BLOCH–GRÜNEISEN CROSSOVER IN A TWO-DIMENSIONAL DIRAC METAL

Model and conventions
- Electrons (charge −e) fill the conduction cone ε = ħv_F k up to k_F. Spin and valley give degeneracy 4.
- One longitudinal acoustic branch, ω = v_s q, stays in equilibrium at temperature T. It scatters electrons within a valley through an unscreened deformation potential D. Flexural phonons, impurities and umklapp are left out.
- S is the sheet area, m_A the mass per area, ρ the sheet resistivity.
- Leading order in v_s/v_F and in k_BT/E_F, with E_F = ħv_F k_F.

PROBLEM 1. Which phonons can an electron on the Fermi circle emit, and what temperature does this set?

Solution. Let β = v_s/v_F < 1 and let φ be the angle between k and q. Energy conservation reads

|k − q| = k − βq.

Squaring and dividing by q:

q(1 − β²) = 2k(cos φ − β).

The largest q has φ = 0:

q_max = 2k/(1 + β) → 2k_F for β → 0, k = k_F.

Counting states gives n = 4·πk_F²/(2π)² = k_F²/π, so k_F = √(πn). The energy of the phonon at 2k_F defines

k_B T_BG = 2ħv_s k_F,  T_BG = 2ħv_s √(πn)/k_B.

PROBLEM 2. Express ρ through the equilibrium phonon emission rate. Take a drifting Fermi distribution f_k = f₀(ε_k − ħk·u) and work to first order in u.

Solution. Current: δf = ħk·u (−∂f₀/∂ε). Summing −e v δf over the Fermi circle gives

j = −e (k_F²/π) u = −enu.

Net emission into mode q: compare k → k−q with its reverse. Let N be the Bose occupation. Two ratios enter:
- f_{k−q}(1 − f_k) / [f_k(1 − f_{k−q})] = exp[(ħω − ħq·u)/k_BT]
- N/(N + 1) = exp(−ħω/k_BT)

Their product is exp(−ħq·u/k_BT). Hence

net rate = emission rate × [1 − exp(−ħq·u/k_BT)] ≈ R_q ħq·u/k_BT,

where R_q is the total emission rate into mode q at u = 0.

Momentum lost per area and time is Γu. Isotropy replaces q(q·u) by q²u/2:

Γ = (1/(2S k_BT)) Σ_q ħ²q² R_q = (ħ²/(4πk_BT)) ∫₀^{2k_F} q³ R_q dq.

Steady state requires −enE = Γu. With j = −enu,

ρ = Γ/(e²n²).

PROBLEM 3. Find R_q.

Solution. Three factors enter the golden rule.

(a) Coupling. The squared deformation-potential matrix element, without occupation and spinor factors, is

|M_q|² = D²ħq/(2m_A v_s S).

The Dirac spinors multiply it by cos²(θ/2), with θ the scattering angle. Since q = 2k_F sin(θ/2), this factor is 1 − x², where x = q/2k_F.

(b) Occupations.

∫ f₀(ε)[1 − f₀(ε − ħω)] dε = ħωN.

(c) Phase space. To leading order both electron states lie on the Fermi circle:

K(q) = (4/S) Σ_k (1 − x²) δ(ε_k − E_F) δ(ε_{k−q} − E_F).

The radial integral gives k_F/(ħv_F). The second delta function has two roots, cos φ = x. At each, the derivative of |k − q| with respect to φ has magnitude q√(1 − x²). Therefore

K(q) = (4/4π²) · k_F/(ħv_F) · 2(1 − x²)/[ħv_F q√(1 − x²)] = 2k_F√(1 − x²)/(π²ħ²v_F² q).

Together:

R_q = (2π/ħ) · S|M_q|² · (N + 1) · ħωN · K(q)
  = [2D²k_F q/(πħm_A v_F²)] √(1 − x²) N(N + 1).

The spinor factor removes exact backscattering: R_q vanishes at q = 2k_F.

PROBLEM 4. Obtain the resistivity at any T within the model.

Solution. Put z = T_BG/T, so ħω/k_BT = zx and N(N + 1) = 1/[4 sinh²(zx/2)]. Insert R_q into Γ, use q = 2k_F x and n² = k_F⁴/π²:

ρ = [16ħD²k_F²/(e²m_A v_F² k_BT)] ∫₀¹ x⁴√(1 − x²) N(N + 1) dx.

Since ħk_F/k_BT = z/(2v_s),

ρ(T) = ρ₀ F(z),  ρ₀ = 8D²k_F/(e²m_A v_s v_F²),

F(z) = z ∫₀¹ x⁴√(1 − x²) / [4 sinh²(zx/2)] dx.

PROBLEM 5. Derive the high-temperature law and check its prefactor with a relaxation time.

Solution. For z → 0, 4 sinh²(zx/2) → z²x². With ∫₀¹ x²√(1 − x²) dx = π/16,

F → π/(16z),

ρ_lin = πD²k_BT/(4e²ħm_A v_s² v_F²).

The density has cancelled. The next term of 1/[4 sinh²(y/2)] = 1/y² − 1/12 + … gives the relative correction −z²/24.

Check. For k_BT ≫ ħω, emission and absorption together carry 2N ≈ 2k_BT/ħω. The collisions are then elastic, and

1/τ = (2π/ħ) · [D²k_BT/(m_A v_s²)] · [k_F/(4π²ħv_F)] ∫₀^{2π} (1 − cos θ)(1 + cos θ)/2 dθ.

The angular integral is π/2, so

1/τ = D²k_F k_BT/(4ħ²m_A v_s² v_F).

Inserting this in ρ = πħ²/(e²E_Fτ) returns ρ_lin.

PROBLEM 6. Derive the low-temperature law.

Solution. For z → ∞ the integrand is confined to x of order 1/z. Put y = zx, replace √(1 − x²) by 1 and extend the upper limit to infinity:

F → z⁻⁴ ∫₀^∞ y⁴/[4 sinh²(y/2)] dy = 4! ζ(4) z⁻⁴ = (4π⁴/15) z⁻⁴.

Restoring ρ₀ and z:

ρ_low = (2π^{5/2}/15) D²(k_BT)⁴ / (e²m_A ħ⁴v_F² v_s⁵ n^{3/2}).

Thus ρ ∝ T⁴n^{−3/2}. The density exponent has two sources: ρ₀ ∝ n^{1/2} and T_BG⁻⁴ ∝ n⁻².

The next term, √(1 − x²) ≈ 1 − x²/2, brings in 6! ζ(6) and gives the relative correction −(10π²/7)(T/T_BG)².

PROBLEM 7. How do the two laws join?

Solution. Two inequalities hold for 0 < x < 1:
- √(1 − x²) < 1, and the integrand of Problem 6 is positive beyond y = z. Hence ρ < ρ_low.
- 4 sinh²(zx/2) > z²x². Hence ρ < ρ_lin.

The full curve runs below both laws at every T > 0. The laws cross where π/(16z) = 4π⁴/(15z⁴), that is z³ = 64π³/15:

T_× = (15^{1/3}/4π) T_BG = 0.196 T_BG.

The extrapolated laws therefore meet below T_BG/5, although T_BG marks the energy of the largest phonon momentum. The ratio T_×/T_BG contains no material parameter.

ρ/ρ₀ is plotted against T/T_BG for the full integral and the two laws; in these units no parameter is left to fix. The full curve leaves the T⁴ law already below T_×, passes well under the crossing point and approaches the linear law from below as T nears T_BG.

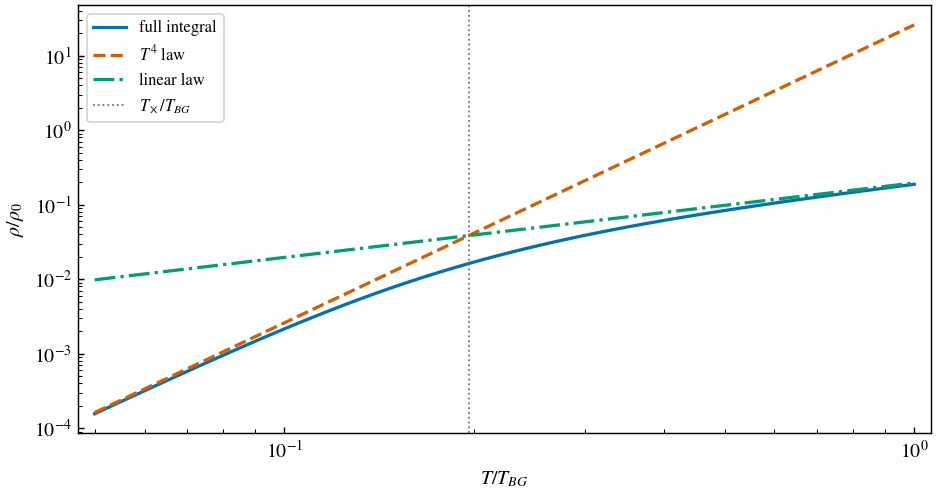

PROBLEM 8. Apply the result to a model sheet of suspended graphene at n = 2 × 10¹¹ cm⁻². Assumed parameters: v_s = 2 × 10⁴ m/s, v_F = 10⁶ m/s, D = 20 eV, m_A = 8 × 10⁻⁷ kg/m². Find T_BG, the crossing temperature, and ρ at 1, 5 and 50 K. What does doubling n do at 1 K?

Solution.

k_F = √(πn) = 7.93 × 10⁷ m⁻¹
T_BG = 24.2 K
T_× = 4.75 K
ρ₀ = 15.9 Ω

Premises: v_s/v_F = 0.0200, and E_F/k_B = 605 K, so the highest temperature used has k_BT/E_F = 0.083.

Sheet resistivities in Ω, from the full integral and from the two laws:

T = 1 K: full 0.00117; T⁴ law 0.00120; linear law 0.129
T = 5 K: full 0.290; T⁴ law 0.748; linear law 0.643
T = 50 K: full 6.36; T⁴ law 7480; linear law 6.43

At 1 K the full result lies 2.5 % below the T⁴ law. At 50 K it lies 0.97 % below the linear law. At 5 K it lies below both, by 61 % and 55 % respectively, so the full integral is needed there.

Doubling n raises T_BG by √2, to 34.2 K. At 1 K the full integral changes ρ by the factor 0.358; the law n^{−3/2} gives 0.354. In the linear regime the same doubling leaves ρ_lin unchanged.

These resistivities belong to the model with the assumed parameters. D and m_A enter through ρ₀ alone, so they rescale every ρ and leave T_BG, T_× and the percentage deviations as they are.